# Contrast collapse of TM fringes in evanescent interference exposure

Two coherent evanescent waves that run in opposite directions along a resist surface write a line pattern whose pitch is set by their in-plane wavenumber. The problems below find the contrast of this pattern for both polarizations, convert it into line-width control and pattern depth, and apply it to plasmon interference on a metal film at 365 nm.

## Premises and conventions

- The resist fills the half-space $z>0$. It is linear, isotropic and homogeneous, with a real permittivity $\varepsilon_d=n^2$ that does not change during exposure. All media are non-magnetic.
- The fields vary as $e^{-i\omega t}$ and do not depend on $y$. The vacuum wavelength is $\lambda$, the vacuum wavenumber is $k_0=2\pi/\lambda$, and the wavenumber in the resist is $k=nk_0$.
- A TE wave has its electric field along $y$, parallel to the lines. A TM wave has its magnetic field along $y$.
- The in-plane wavenumber $q$ is real and larger than $k$.
- The local dose is proportional to the time-averaged electric energy density $w=\tfrac14\varepsilon_0\varepsilon_d|\mathbf E|^2$.

The contrast at a given depth is defined by the extremes of $w$ along $x$:

$$V=\frac{w_{\max}-w_{\min}}{w_{\max}+w_{\min}}.$$

## Problem 1. The field of one evanescent wave

Find the electric field of a TE wave and of a TM wave that vary as $e^{isqx}$, where $s=\pm1$ gives the direction of travel. How far do the polarizations of the two directions overlap?

**Solution.** Each Cartesian field component obeys the Helmholtz equation $(\partial_x^2+\partial_z^2+k^2)U=0$. The solution that stays bounded for $z\to\infty$ is

$$U=a_s\,e^{isqx-\kappa z},\qquad \kappa=\sqrt{q^2-k^2}>0,$$

with a complex amplitude $a_s$. For TE, $U$ is $E_y$, and the polarization vector is $\mathbf e_s=(0,1,0)$ for both directions.

For TM, $U$ is $H_y$. The Ampère–Maxwell law $\nabla\times\mathbf H=-i\omega\varepsilon_0\varepsilon_d\mathbf E$ gives

$$\mathbf E=\frac{i}{\omega\varepsilon_0\varepsilon_d}\left(-\partial_zH_y,\;0,\;\partial_xH_y\right)=\frac{H_y}{\omega\varepsilon_0\varepsilon_d}\,\mathbf e_s,\qquad \mathbf e_s=(i\kappa,\;0,\;-sq).\tag{1}$$

The two components are a quarter period apart, so the field traces an ellipse in the $xz$ plane with axes in the ratio $\kappa:q$. Reversing the direction of travel changes the sign of $E_z$ relative to $E_x$, and so reverses the sense of rotation.

Define the overlap of the two polarizations as

$$\gamma=\frac{\mathbf e_+\cdot\mathbf e_-^*}{|\mathbf e_+|\,|\mathbf e_-|}.$$

For TM, $\mathbf e_+\cdot\mathbf e_-^*=\kappa^2-q^2=-k^2$ and $|\mathbf e_\pm|^2=\kappa^2+q^2=2q^2-k^2$. Hence

$$\gamma_{\rm TE}=1,\qquad \gamma_{\rm TM}=-\frac{k^2}{2q^2-k^2}.\tag{2}$$

As $q/k\to\infty$, the ratio $\kappa/q$ tends to 1. The two TM ellipses then become circles of opposite sense, and their overlap tends to zero.

## Problem 2. Two equal TE waves

Superpose two TE waves with $a_+=a_-=a$. Find the pitch and the contrast, and compare the pitch with that of propagating waves.

**Solution.** The sum is $E_y=2a\cos(qx)\,e^{-\kappa z}$, so

$$w\propto e^{-2\kappa z}\,(1+\cos 2qx).$$

The pitch is $p=\pi/q$. The field vanishes on the planes where $\cos qx=0$, so $w_{\min}=0$ and

$$V_{\rm TE}=1$$

at every depth and for every $q$.

A propagating wave in the resist has an in-plane wavenumber of magnitude at most $k$. Two such waves differ in that wavenumber by at most $2k$, so their smallest pitch is

$$p_c=\frac{\pi}{k}=\frac{\lambda}{2n}.$$

Evanescent waves give $p/p_c=k/q<1$. The price for TE is the decay of the dose with depth, over a length $1/(2\kappa)$.

## Problem 3. Two equal TM waves

Repeat Problem 2 for TM. Express the contrast through the pitch, and find the smallest pitch that reaches a required contrast $V_0$, with $0<V_0<1$.

**Solution.** The magnetic field is $H_y=2a\cos(qx)\,e^{-\kappa z}$. The derivatives in (1) give

$$E_x=\frac{2ia\kappa}{\omega\varepsilon_0\varepsilon_d}\cos(qx)\,e^{-\kappa z},\qquad E_z=-\frac{2iaq}{\omega\varepsilon_0\varepsilon_d}\sin(qx)\,e^{-\kappa z}.$$

Each component forms a standing wave with true nodes, but the nodes of one lie at the antinodes of the other. The dose adds their squared magnitudes:

$$w\propto e^{-2\kappa z}\left(\kappa^2\cos^2qx+q^2\sin^2qx\right).\tag{3}$$

Since $q>\kappa$, the bracket has its maximum $q^2$ where $E_z$ peaks and its minimum $\kappa^2$ where $E_x$ peaks. The contrast is $(q^2-\kappa^2)/(q^2+\kappa^2)$. With $\kappa^2=q^2-k^2$ this becomes

$$\boxed{V_{\rm TM}=\frac{k^2}{2q^2-k^2}}\tag{4}$$

and (3) can be written as

$$w\propto e^{-2\kappa z}\left(1-V_{\rm TM}\cos2qx\right).\tag{5}$$

The contrast is the same at every depth, because both components decay at the same rate. It starts from 1 at $q=k$, falls steadily as $q$ grows, and approaches $k^2/(2q^2)$ for large $q/k$. This is the contrast collapse: the difference $q^2-\kappa^2$ between bright and dark is fixed at $k^2$, while the sum $q^2+\kappa^2$ grows without bound.

The pattern of $|H_y|^2$ has full contrast, with maxima where $w$ has minima. A scalar calculation that took $|H_y|^2$ as the dose would therefore overstate the contrast and shift the lines by half a pitch.

Inserting $k/q=p/p_c$ in (4) gives

$$V_{\rm TM}=\frac{p^2}{2p_c^2-p^2}.$$

This rises with $p$, so $V_{\rm TM}\ge V_0$ requires

$$p\ge p_{\min}=p_c\sqrt{\frac{2V_0}{1+V_0}}.\tag{6}$$

## Problem 4. Unequal amplitudes and a phase shift

Can another choice of the amplitudes $a_+$ and $a_-$ restore the TM contrast?

**Solution.** Let $\varphi=\arg a_+-\arg a_-$. The electric field is proportional to $(a_+\mathbf e_+e^{iqx}+a_-\mathbf e_-e^{-iqx})\,e^{-\kappa z}$. The two polarization vectors have equal length and a real overlap $\gamma$, so

$$w\propto e^{-2\kappa z}\left[\,|a_+|^2+|a_-|^2+2\gamma\,|a_+a_-|\cos(2qx+\varphi)\right].$$

The phase $\varphi$ moves the fringes sideways and leaves the contrast unchanged. For either polarization the contrast is

$$V=|\gamma|\,\frac{2|a_+a_-|}{|a_+|^2+|a_-|^2}.$$

The fraction is at most 1, because $(|a_+|-|a_-|)^2\ge0$, and it equals 1 for equal magnitudes. With (2), this shows that (4) is the highest contrast that two TM waves of wavenumbers $\pm q$ can give. The collapse comes from the polarization overlap, which the amplitudes do not change.

## Problem 5. Line-width control and pattern depth

Take a threshold resist without blur: it converts wherever the dose exceeds a fixed value. For the TM pattern, find the normalized image log-slope (NILS) and the sensitivity of the line width to dose, both for equal lines and spaces. Then find how deep the bright fringes can convert the resist while the dark fringes stay unconverted at the surface.

**Solution.** Write $V$ for $V_{\rm TM}$. Let $F$ be the dose at $z=0$, averaged over $x$ and divided by the threshold dose. By (5), the resist converts where

$$F\,e^{-2\kappa z}\,(1-V\cos2qx)>1.$$

A bright line is centred at $x=p/2$. If its width at the surface is $L$, its edges lie at $x=(p\pm L)/2$ and satisfy $F(1+V\cos qL)=1$. Thus

$$L=\frac1q\arccos\frac{1/F-1}{V},\qquad \frac1{1+V}<F<\frac1{1-V}.$$

Equal lines and spaces, $L=p/2$, occur at $F=1$. At their edges $\cos2qx=0$, so $|\partial_x\ln w|=2qV$. The NILS is this slope times $L=\pi/(2q)$. Differentiating $L$ at $F=1$ gives $dL/dF=1/(qV)$. The two results are

$${\rm NILS}=\pi V,\qquad S\equiv\frac{d\ln L}{d\ln F}=\frac{2}{\pi V}.\tag{7}$$

To first order, a dose error of 1% changes the line width by $S$ percent. The TE pattern has the same form with $V=1$ and a shift of half a pitch, so it has ${\rm NILS}=\pi$ and $S=2/\pi$.

The dark fringes stay unconverted at the surface as long as $F(1-V)\le1$. The bright fringes convert down to the depth at which $F(1+V)e^{-2\kappa z}=1$. At the largest allowed $F$, this depth is

$$z_{\max}=\frac1{2\kappa}\ln\frac{1+V}{1-V}=\frac1\kappa\ln\frac q\kappa,\tag{8}$$

where $(1+V)/(1-V)=q^2/\kappa^2$ was used. A higher dose merges neighbouring lines at the surface. For large $q/k$ the logarithm $\ln(q/\kappa)$ approaches $k^2/(2q^2)$, so $z_{\max}$ approaches $k^2/(2q^3)$ and shrinks as the cube of the pitch.

The TE pattern has no such bound in this resist model. Its dark planes receive zero dose, so they stay unconverted at any exposure.

## Problem 6. Plasmons on a single interface

Fill $z<0$ with a lossless metal of local permittivity $\varepsilon_m=-m$, where $m>\varepsilon_d$. Find the wave bound to the interface, and the pitch and contrast of two such waves of equal amplitude running in opposite directions.

**Solution.** In the metal the bounded solution varies as $e^{\kappa_m z}$, with $\kappa_m=\sqrt{q^2-\varepsilon_mk_0^2}$. The tangential fields are continuous at $z=0$.

For TE, this means that $E_y$ and $\partial_zE_y$ are continuous, which requires $\kappa_m=-\kappa$. Both constants are positive, so there is no bound TE wave. A plasmon on this interface is therefore TM and is subject to (4).

For TM, $H_y$ and $\varepsilon^{-1}\partial_zH_y$ are continuous, the latter being proportional to $E_x$. This requires

$$\frac{\kappa_m}{\varepsilon_m}=-\frac{\kappa}{\varepsilon_d}.$$

Squaring gives $\varepsilon_d^2(q^2+mk_0^2)=m^2(q^2-\varepsilon_dk_0^2)$. Collecting the terms in $q^2$ and cancelling the factor $m+\varepsilon_d$ gives the plasmon wavenumber:

$$q_{\rm sp}^2=k^2\,\frac{m}{m-\varepsilon_d}.$$

It exceeds $k^2$, so the wave is evanescent in the resist. From $p=\pi/q$ and (4),

$$p_{\rm sp}=p_c\sqrt{1-\frac{\varepsilon_d}{m}},\qquad V_{\rm sp}=\frac{m-\varepsilon_d}{m+\varepsilon_d}.\tag{9}$$

Bringing $m$ down towards $\varepsilon_d$ sends the pitch to zero, and it sends the contrast to zero too. A contrast of at least $V_0$ requires

$$m\ge\varepsilon_d\,\frac{1+V_0}{1-V_0}.\tag{10}$$

## Problem 7. A film of finite thickness

Let the metal occupy $-d<z<0$, and let the medium on the mask side, $z<-d$, have the same permittivity $\varepsilon_d$ as the resist. The metal may now absorb, so $\varepsilon_m$ may be complex. A wave $U=e^{\pm iqx-\kappa(z+d)}$ arrives from the mask side. Find the transmitted wave, its effect on the contrast, and the bound modes of a lossless film.

**Solution.** Take the root $\kappa_m$ with positive real part and define

$$\eta_{\rm TM}=\frac{\varepsilon_d\,\kappa_m}{\varepsilon_m\,\kappa},\qquad \eta_{\rm TE}=\frac{\kappa_m}{\kappa}.$$

Omit the common factor $e^{\pm iqx}$ and write the field in the resist as $t\,e^{-\kappa z}$. The continuity conditions of Problem 6 at $z=0$ fix the field in the film:

$$U=t\left(\cosh\kappa_mz-\eta^{-1}\sinh\kappa_mz\right).$$

On the mask side the field is $e^{-\kappa(z+d)}+r\,e^{\kappa(z+d)}$, where $r$ is the reflection coefficient. With $g=\kappa_md$, the two conditions at $z=-d$ read

$$1+r=t\left(\cosh g+\eta^{-1}\sinh g\right),\qquad 1-r=t\left(\cosh g+\eta\sinh g\right).$$

Adding them eliminates $r$:

$$t=\frac{1}{\cosh g+\tfrac12\left(\eta+\eta^{-1}\right)\sinh g}.\tag{11}$$

The coefficient $t$ is the same for $+q$ and $-q$. Two equal incident waves therefore enter the resist as two equal waves, and Problems 2 and 3 apply unchanged. The film multiplies the dose by $T=|t|^2$, measured at $z=0$ against the dose that the incident pair alone would give at $z=-d$. **At a given real $q$, the thickness, permittivity and loss of the film change the dose but not the contrast.**

A bound mode is a field without an incident wave, so it is a zero of the denominator of (11). That denominator factors into

$$\left(\cosh\tfrac g2+\eta\sinh\tfrac g2\right)\left(\cosh\tfrac g2+\eta^{-1}\sinh\tfrac g2\right).$$

For a lossless metal with $m>\varepsilon_d$, $g$ is real and positive. Since $\eta_{\rm TE}>0$, there is no TE mode, and $\eta+\eta^{-1}\ge2$ gives $T_{\rm TE}\le e^{-2g}$. Since $\eta_{\rm TM}<0$, each factor can vanish for TM:

$$\eta_{\rm TM}\tanh\tfrac g2=-1\quad\text{(even)},\qquad \eta_{\rm TM}=-\tanh\tfrac g2\quad\text{(odd)}.\tag{12}$$

The labels give the symmetry of $H_y$ about the midplane of the film. As $q$ rises from $k$, $|\eta_{\rm TM}|$ falls steadily from infinity towards $\varepsilon_d/m$, and it passes through 1 at $q_{\rm sp}$. The even mode needs $|\eta_{\rm TM}|>1$, so it has $q<q_{\rm sp}$. The odd mode needs $|\eta_{\rm TM}|<1$, so it has $q>q_{\rm sp}$. By (4), the odd mode buys its finer pitch with a lower contrast.

## Problem 8. A model of silver-film plasmon interference at 365 nm

A film between a grating mask and a resist is exposed at $\lambda$ = 365 nm. Represent the silver film by a model metal with $\varepsilon_m=-m+i\varepsilon''$. Assume $m$ = 3, $\varepsilon''$ = 0.3 and a thickness $d$ = 50 nm, and assume an index $n$ = 1.5 for the resist and the mask-side medium. All results below belong to this model and are not measured properties of silver.

(a) Set $\varepsilon''=0$. Find the pitch, contrast and depth limit for the single-interface plasmon and for the two film modes.

(b) Does any of them reach a required contrast $V_0$ = 0.5?

(c) Restore the loss. Take the field arriving at the film to consist of two equal first diffraction orders of a grating of period $2p$, so that $q=\pi/p$ is real. Compare TM and TE at pitches of 45, 60, 75 and 90 nm.

**Solution.** (a) The resist has $\varepsilon_d$ = 2.25, and the smallest pitch of propagating waves is $p_c$ = 122 nm. The single-interface values follow from (9). The film modes are numerical roots of (12), with the contrast from (4). All depths follow from (8).

| Wave | $q/k$ | Pitch (nm) | $V_{\rm TM}$ | $z_{\max}$ (nm) |
|---|---|---|---|---|
| Film, even mode | 1.63 | 74.7 | 0.232 | 7.11 |
| Single interface | 2 | 60.8 | 0.143 | 3.22 |
| Film, odd mode | 2.31 | 52.8 | 0.104 | 1.94 |

All three pitches lie below $p_c$, and all three contrasts lie below 1/4.

(b) None of them does. By (6), the required contrast needs a pitch of at least 99.3 nm in this resist, whatever film supplies the two TM waves. By (10), a single-interface plasmon would need $m$ of at least 6.75.

The contrast $V$ of two equal waves is plotted against the pitch up to $p_c$, for $\lambda$ = 365 nm and $n$ = 1.5. The TE contrast stays at 1, while the TM contrast collapses as the pitch shrinks and falls below $V_0$ = 0.5 at $p_{\min}$ = 99.3 nm. The three points on the TM curve mark, from left to right, the odd film mode, the single-interface plasmon and the even film mode of part (a), all well below $V_0$.

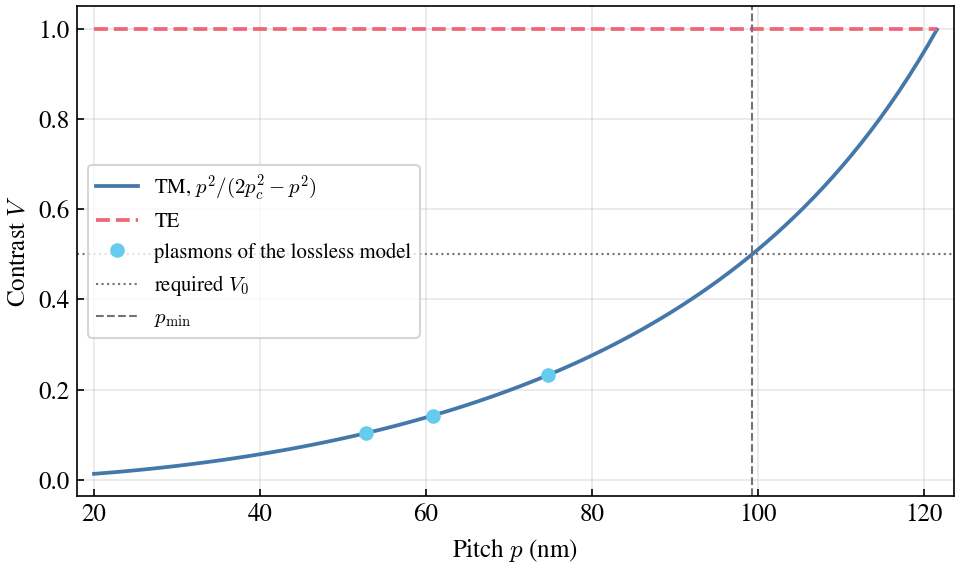

(c) The contrast follows from (4), the NILS and the dose sensitivity from (7), and the depth from (8). The dose factors follow from (11) with the complex $\varepsilon_m$. The columns from $V_{\rm TM}$ to $T_{\rm TM}$ refer to TM.

| Pitch (nm) | $q/k$ | $V_{\rm TM}$ | NILS | $S$ | $z_{\max}$ (nm) | $T_{\rm TM}$ | $T_{\rm TE}$ |
|---|---|---|---|---|---|---|---|
| 45 | 2.70 | 0.0734 | 0.231 | 8.67 | 1.13 | 11.8 | 4.98 × 10⁻⁴ |
| 60 | 2.03 | 0.138 | 0.435 | 4.60 | 3.06 | 128 | 0.00232 |
| 75 | 1.62 | 0.235 | 0.737 | 2.71 | 7.25 | 160 | 0.00530 |
| 90 | 1.35 | 0.377 | 1.18 | 1.69 | 16.9 | 13.1 | 0.00815 |

At all four pitches the model film raises the TM dose, $T_{\rm TM}>1$, and passes less than 1/100 of the TE dose. The TE fringes nevertheless keep $V=1$, with a NILS of 3.14 and $S$ = 0.637.

At the pitch of 60 nm, the film multiplies the TM dose by 128, but it multiplies bright and dark fringes alike. The dark fringes receive 75.7% of the dose of the bright ones. To first order, a dose error of 1% changes the line width by 4.60%, and the lines merge at the surface once the converted depth exceeds 3.06 nm. These three figures follow from $V_{\rm TM}=k^2/(2q^2-k^2)$ and the decay constant $\kappa$, so they are fixed by the wavelength, the resist index and the pitch.